\section{Geometry, sign convention and premises}

A silicon wafer is oxidised from its flat front face. The coordinate $z$ is fixed to the silicon lattice that stays unoxidised. It has its origin at the silicon surface as it was before oxidation, and it is positive into the wafer. At time $t$ the interface between oxide and silicon lies at $z=s(t)$, and the outer surface of the oxide lies at $z=-h(t)$. Thus $s$ is the depth of silicon consumed, $h$ is the rise of the outer surface, and the oxide thickness is
\begin{equation}
x=s+h .
\label{eq:geometry}
\end{equation}
All three lengths are counted as positive in this convention.

The silicon balance rests on five premises.
\begin{enumerate}
\item Growth is planar: both boundaries stay flat, and the film covers the same area as the silicon from which it formed.
\item The silicon has a uniform density of $N_{\mathrm{Si}}$ atoms per volume.
\item The film is SiO$_2$ with a uniform density of $N_{\mathrm{ox}}$ formula units per volume.
\item No silicon leaves through the gas or into the wafer as interstitial atoms, and the gas supplies no silicon.
\item The silicon is bare at $t=0$, so that $s=h=x=0$. A later section replaces this premise by a film of given initial thickness.
\end{enumerate}

\section{Counting the silicon atoms}

Take a column of cross-section $S$ that reaches from the gas down to a depth $L$ which the oxidation does not reach. Before oxidation it contains
\begin{equation}
n_0=N_{\mathrm{Si}}SL
\end{equation}
silicon atoms. At time $t$ the unoxidised silicon in the column has the length $L-s$, and the oxide has the length $x$. Each formula unit of SiO$_2$ contains one silicon atom, so the column now holds
\begin{equation}
n(t)=N_{\mathrm{Si}}S(L-s)+N_{\mathrm{ox}}Sx .
\end{equation}
By premise 4 no silicon enters or leaves the column. Setting $n(t)=n_0$ cancels the term with $L$ and the common factor $S$:
\begin{equation}
N_{\mathrm{Si}}\,s=N_{\mathrm{ox}}\,x .
\label{eq:balance}
\end{equation}
Both sides are numbers of silicon atoms per area. With the density ratio $r$, the consumed depth is
\begin{equation}
s=r\,x,\qquad r=\frac{N_{\mathrm{ox}}}{N_{\mathrm{Si}}} .
\label{eq:consumed}
\end{equation}
Equation \eqref{eq:geometry} then gives the rise of the outer surface,
\begin{equation}
h=x-s=(1-r)\,x .
\label{eq:rise}
\end{equation}
For $N_{\mathrm{ox}}<N_{\mathrm{Si}}$ the ratio $r$ is smaller than one, and the oxide surface ends above the original silicon surface.

The count uses no growth law. Equations \eqref{eq:consumed} and \eqref{eq:rise} therefore hold at every moment of the growth, whatever the temperature programme or the oxidising gas, as long as the premises hold.

\section{The same result from the moving interface}

A local balance shows how the surface rises when new oxide forms at the inner interface. Let $v$ be the velocity of the oxide along $z$. Within the film the continuity equation reads
\begin{equation}
\frac{\partial N_{\mathrm{ox}}}{\partial t}+\frac{\partial (N_{\mathrm{ox}}v)}{\partial z}=0 .
\end{equation}
Since $N_{\mathrm{ox}}$ is constant in time and space, $\partial v/\partial z=0$: the oxide moves as a rigid slab.

The interface advances with velocity $\mathrm{d}s/\mathrm{d}t$ into silicon at rest. Per area and time it takes up $N_{\mathrm{Si}}\,\mathrm{d}s/\mathrm{d}t$ silicon atoms. On its other side it leaves oxide behind, at a rate set by the velocity of the interface relative to the oxide. Conservation of silicon requires
\begin{equation}
N_{\mathrm{Si}}\frac{\mathrm{d}s}{\mathrm{d}t}
=N_{\mathrm{ox}}\left(\frac{\mathrm{d}s}{\mathrm{d}t}-v\right),
\end{equation}
and solving for $v$ gives
\begin{equation}
v=\left(1-\frac{1}{r}\right)\frac{\mathrm{d}s}{\mathrm{d}t} .
\label{eq:velocity}
\end{equation}
For $r<1$ this velocity is negative, which means that the oxide moves outward. The outer surface moves with the slab, so $\mathrm{d}h/\mathrm{d}t=-v$. Integration from $s=h=0$ yields
\begin{equation}
h=\left(\frac{1}{r}-1\right)s=(1-r)\,x ,
\end{equation}
in agreement with equation \eqref{eq:rise}.

\section{Which densities enter, and how to obtain the ratio}

\textbf{Number density and mass density.} Let $m_{\mathrm{Si}}$ and $m_{\mathrm{O}}$ be the atomic masses. The mass densities are $\rho_{\mathrm{Si}}=m_{\mathrm{Si}}N_{\mathrm{Si}}$ and $\rho_{\mathrm{ox}}=(m_{\mathrm{Si}}+2m_{\mathrm{O}})N_{\mathrm{ox}}$. Hence
\begin{equation}
r=\frac{\rho_{\mathrm{ox}}}{\rho_{\mathrm{Si}}}\;
\frac{m_{\mathrm{Si}}}{m_{\mathrm{Si}}+2m_{\mathrm{O}}} .
\end{equation}
The bare ratio of mass densities is larger than $r$ by the factor $1+2m_{\mathrm{O}}/m_{\mathrm{Si}}$, because it counts the added oxygen.

\textbf{Densification after growth.} Suppose the film later changes its density from $N_{\mathrm{ox}}$ to $N_{\mathrm{ox}}'$ at constant area and without further oxidation. Its silicon content per area is unchanged, so its thickness becomes $x'=xN_{\mathrm{ox}}/N_{\mathrm{ox}}'$. The product $N_{\mathrm{ox}}x$ keeps its value, and so does $s$. Thickness and density in equation \eqref{eq:balance} must therefore belong to the same state of the film.

\textbf{Two step heights.} Let part of the wafer be masked so that its silicon surface stays at $z=0$, and consider an oxidised area far enough from the mask edge for premise 1 to hold. The oxide surface stands higher than the protected silicon surface by $h$. If a strip then removes all oxide and no silicon, the exposed silicon lies lower than the protected surface by $s$. The two heights give
\begin{equation}
r=\frac{s}{s+h}
\end{equation}
without a value for either density.

\textbf{Mass change.} Growth adds two oxygen atoms for each silicon atom consumed. Per oxidised area the wafer gains the mass
\begin{equation}
\Delta m_{\mathrm{grow}}=2m_{\mathrm{O}}N_{\mathrm{ox}}x=2m_{\mathrm{O}}N_{\mathrm{Si}}s .
\label{eq:gain}
\end{equation}
After the complete strip the wafer is lighter than at the start by
\begin{equation}
\Delta m_{\mathrm{loss}}=m_{\mathrm{Si}}N_{\mathrm{Si}}s .
\label{eq:loss}
\end{equation}
Either mass yields $s$ from $N_{\mathrm{Si}}$ and the atomic masses, without $N_{\mathrm{ox}}$.

\textbf{A damaged surface layer.} If the silicon density depends on depth as $n_{\mathrm{d}}(z)$, the column count gives
\begin{equation}
\int_0^s n_{\mathrm{d}}(z)\,\mathrm{d}z=N_{\mathrm{ox}}x
\label{eq:damaged}
\end{equation}
in place of equation \eqref{eq:balance}. Let $n_{\mathrm{d}}\le N_{\mathrm{Si}}$ at every depth. A film of thickness $x$ then consumes a depth of at least $rx$, since the integral up to $rx$ is at most $N_{\mathrm{Si}}rx=N_{\mathrm{ox}}x$. An oxide thickness planned with the full density $N_{\mathrm{Si}}$ thus removes at least the planned depth.

\section{Oxide present at the start}

Now let a film of thickness $x_{\mathrm{i}}$ and density $N_{\mathrm{ox}}$ cover the silicon at $t=0$, and measure $s$ from the interface position at that time. The column initially contains the additional $N_{\mathrm{ox}}Sx_{\mathrm{i}}$ silicon atoms of this film. The balance becomes
\begin{equation}
N_{\mathrm{Si}}\,s=N_{\mathrm{ox}}(x-x_{\mathrm{i}}),
\qquad s=r\,(x-x_{\mathrm{i}}) .
\label{eq:initial}
\end{equation}
The increase in thickness determines the consumption, whatever the origin of the first film. The outer surface rises from its initial position by $(x-x_{\mathrm{i}})-s=(1-r)(x-x_{\mathrm{i}})$.

\section{The linear-parabolic law for consumed silicon}

The time needed to consume a given depth requires a growth law. For oxidation in dry oxygen, Si + O$_2$ $\rightarrow$ SiO$_2$, the following premises are added.
\begin{enumerate}
\item The concentration of dissolved O$_2$ at the outer oxide surface has the constant value $C^*$.
\item O$_2$ diffuses through the oxide with constant diffusivity $D$ and reacts at the inner interface alone.
\item The dissolved O$_2$ is left out of the oxygen balance, so that the flux $J$ is the same at every depth in the film.
\item The reaction consumes $kC_{\mathrm{i}}$ molecules per area and time, where $C_{\mathrm{i}}$ is the concentration at the inner interface and $k$ is constant.
\end{enumerate}

A flux independent of depth implies a linear concentration profile. Diffusion and reaction carry the same flux:
\begin{equation}
J=D\,\frac{C^*-C_{\mathrm{i}}}{x}=kC_{\mathrm{i}} .
\end{equation}
The first expression gives $C^*-C_{\mathrm{i}}=Jx/D$, and the second gives $C_{\mathrm{i}}=J/k$. Their sum is $C^*=J(1/k+x/D)$, so
\begin{equation}
J=\frac{C^*}{1/k+x/D}=\frac{2DC^*}{2D/k+2x} .
\end{equation}
One O$_2$ molecule forms one formula unit and consumes one silicon atom. Therefore $J=N_{\mathrm{ox}}\,\mathrm{d}x/\mathrm{d}t=N_{\mathrm{Si}}\,\mathrm{d}s/\mathrm{d}t$, and the thickness obeys
\begin{equation}
\frac{\mathrm{d}x}{\mathrm{d}t}=\frac{B}{A+2x},\qquad
A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N_{\mathrm{ox}}} .
\label{eq:rate}
\end{equation}
Separation of variables and integration from $x=0$ at $t=0$ give
\begin{equation}
x^2+Ax=Bt .
\label{eq:lp}
\end{equation}
Inserting $x=s/r$ and multiplying by $r^2$ turns this into a law for the consumed silicon:
\begin{equation}
s^2+rA\,s=r^2B\,t .
\label{eq:lps}
\end{equation}
The law keeps its form, but its two constants scale differently: $A$ is replaced by $rA$, and $B$ by $r^2B$. The positive root is
\begin{equation}
s(t)=\frac{rA}{2}\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right).
\label{eq:sroot}
\end{equation}

Two limits follow. For $t\to0$ the ratio $s/t$ tends to
\begin{equation}
r\,\frac{B}{A}=\frac{kC^*}{N_{\mathrm{Si}}},
\end{equation}
which does not contain the oxide density. For $t\to\infty$ the ratio $s/\sqrt{t}$ tends to $r\sqrt{B}$.

Solving equation \eqref{eq:lps} for the time gives
\begin{equation}
t(s)=\frac{s^2}{r^2B}+\frac{sA}{rB} .
\label{eq:time}
\end{equation}
With an initial film, equation \eqref{eq:rate} is integrated from $x_{\mathrm{i}}$ to $x_{\mathrm{i}}+s/r$, and the result is
\begin{equation}
t(s)=\frac{s^2}{r^2B}+\frac{s\,(A+2x_{\mathrm{i}})}{rB} .
\end{equation}
The initial film lengthens the oxidation by $2x_{\mathrm{i}}s/(rB)$ for the same consumed depth.

\section{Removal in several cycles}

In a sacrificial oxidation the oxide is grown and then stripped. Let each strip remove the whole film and no silicon, and let each new oxidation start on bare silicon with the same $A$ and $B$. If $m$ equal cycles together consume the depth $s$, each one consumes $s/m$ and grows an oxide of thickness $s/(mr)$. The summed oxide thickness remains $s/r$. The summed oxidation time follows from equation \eqref{eq:time}:
\begin{equation}
t_m=m\,t\!\left(\frac{s}{m}\right)
=\frac{s^2}{m\,r^2B}+\frac{sA}{rB} .
\label{eq:cycles}
\end{equation}
Splitting the removal shortens the parabolic term by the factor $m$ and leaves the linear term unchanged, because each strip takes away the diffusion path built up so far.

\section{Illustration: removing an etch-damaged layer}

A sacrificial oxidation is to remove 20 nm of etch-damaged silicon. The calculation treats a model wafer with the assumed densities $N_{\mathrm{Si}}=$ 50 nm$^{-3}$, taken for the damaged layer as well, and $N_{\mathrm{ox}}=$ 22 nm$^{-3}$. The surface is bare at the start. The density ratio of the model is
\begin{equation}
r=\frac{N_{\mathrm{ox}}}{N_{\mathrm{Si}}}=0.44,\qquad 1-r=0.56 .
\end{equation}

\textbf{Oxide thickness.} Equation \eqref{eq:consumed} requires
\begin{equation}
x=\frac{s}{r}=45.5\ \mathrm{nm} .
\end{equation}
Before the strip, the oxide surface stands $h=$ 25.5 nm above the original silicon surface. After the strip, the new silicon surface lies 20 nm below the original one. An oxide grown to a thickness of just 20 nm would consume 8.80 nm of silicon and leave 11.2 nm of the damaged layer in place.

\textbf{Oxidation time.} For the growth law the model uses the assumed constants $A=$ 150 nm and $B=$ 3 nm$^2$/s. The linear term of equation \eqref{eq:time} contributes 37.9 min and the parabolic term 11.5 min, which add up to 49.4 min. With two equal cycles, each growing 22.7 nm of oxide, equation \eqref{eq:cycles} gives a total oxidation time of 43.6 min.

Inserting $x=s/r$ into the linear-parabolic law gave the consumed depth $s(t)$ of equation \eqref{eq:sroot}, which is plotted downward from the original silicon surface, with the rise $h(t)=(1/r-1)\,s(t)$ plotted upward, for a single uninterrupted oxidation with $r=$ 0.44, $A=$ 150 nm and $B=$ 3 nm$^2$/s. The oxide fills the space between the two curves, and both boundaries slow down as it thickens, the outer surface always lying farther from the original surface than the interface does. The vertical line marks the time at which the interface reaches the target depth of 20 nm.

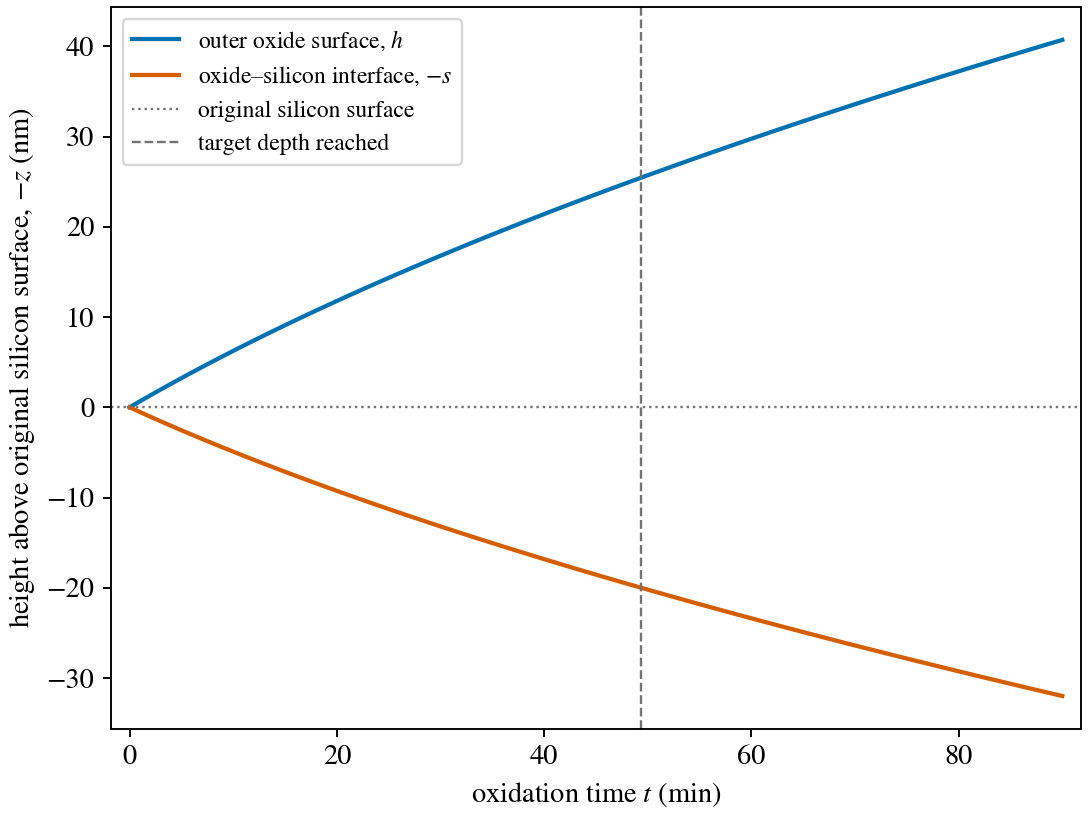

\textbf{Mass check.} The atomic masses are $m_{\mathrm{Si}}=$ 28.085 amu and $m_{\mathrm{O}}=$ 15.999 amu. In the single-cycle process, equation \eqref{eq:gain} gives a mass gain of 5.31 $\mu$g per cm$^2$ of oxidised area after growth. After the strip, equation \eqref{eq:loss} gives a net loss of 4.66 $\mu$g/cm$^2$ relative to the starting wafer. For this model wafer, the target of 20 nm of removed silicon thus corresponds to 45.5 nm of grown oxide.